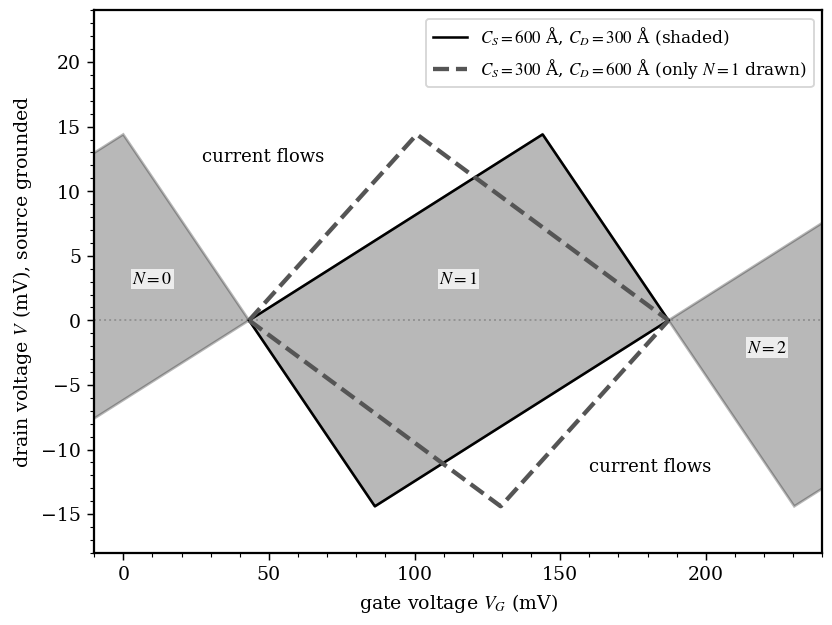

Connect the source and drain of a single-electron transistor to the same ground, and it becomes a single-electron box: an island that exchanges electrons with a reservoir while a gate sets their number. No net current flows, so one measures the mean electron number $\langle N\rangle$ with a weakly coupled charge detector. In the figure, the box lives entirely on the dotted line at $V=0$. The diamonds come from a constant-capacitance model at zero temperature, with gate capacitance $C_G=100$ Å (a capacitance in Gaussian units is a length; 100 Å is 1.1 aF).

**What carries over.** The points where neighbouring diamonds touch are the gate voltages at which the box gains an electron. Their separation is $e/C_G$ in both devices. The energy ladder is also the same: successive electrons cost $e^2/C$ more, where $C=C_S+C_D+C_G$ is the total capacitance, including those of the source and drain junctions.

**What changes.** The transistor shows this ladder spacing directly. Once the bias window between the lead levels is wider than $e^2/C$, it must contain a rung, and blockade is impossible at any gate voltage. The height of a diamond's upper corner is therefore $e/C$. The box has no bias window, so it needs another energy scale for comparison. Temperature provides one.

Near the first touching point, at gate voltage $V_1$, only $N=0$ and $N=1$ matter if $k_BT\ll e^2/C$. Their energy difference changes with gate voltage at the rate $e\alpha$, where $\alpha=C_G/C$ is the lever arm, so

$$\langle N\rangle=\frac{1}{1+e^{-e\alpha(V_G-V_1)/k_BT}} .$$

The step rises from 10% to 90% over a gate interval

$$w=\frac{2\ln 9\;k_BT}{e\alpha}\approx\frac{4.39\,k_BT}{e\alpha}.$$

The same $\alpha$ can be read from the drawing: divide the height of the upper corner of the $N=1$ diamond by the diamond's full width along the dotted line. The result is 0.10. At 4 K, where $k_BT=0.345$ meV, the box made from this island should then have a step about 15 mV wide. A corner found by driving current at finite bias has fixed the thermal rounding of a charge signal at zero bias.

The relation also works backwards. A step width at known temperature gives $\alpha$; multiplied by the gate period, it gives the bias at which the diamond closes, without any bias having been applied.

**What the box cannot recover.** Compare the solid and dashed outlines, for which the two junction capacitances have been exchanged. They share both ends on the dotted line and reach the same height, so they predict identical steps for the box. Only the sideways position of the corners differs. With the source grounded, the falling upper edge spans a fraction $C_D/C$ of the diamond's width. That edge covers about 43 mV of gate voltage in the solid outline and 86 mV in the dashed one, giving fractions of 0.3 and 0.6. Finite bias separates the junctions because it shifts one lead relative to the other; the box moves them together and responds only to their sum.

**Using both measurements.** The step width contains the temperature of the electrons, which may exceed that of the cryostat. The ratio of corner height to diamond width contains no temperature. Taking $\alpha$ from the diamond therefore turns the box into an electron thermometer: for this island, a 30 mV step would mean electrons at about 8 K, whatever the thermometer on the cold plate reads. This requires tunnel resistances far above $h/e^2$, so that quantum charge fluctuations do not add their own rounding, and a detector that does not broaden the step. If the step width stops shrinking as the cryostat cools, the width alone cannot distinguish warm electrons from either of these other causes.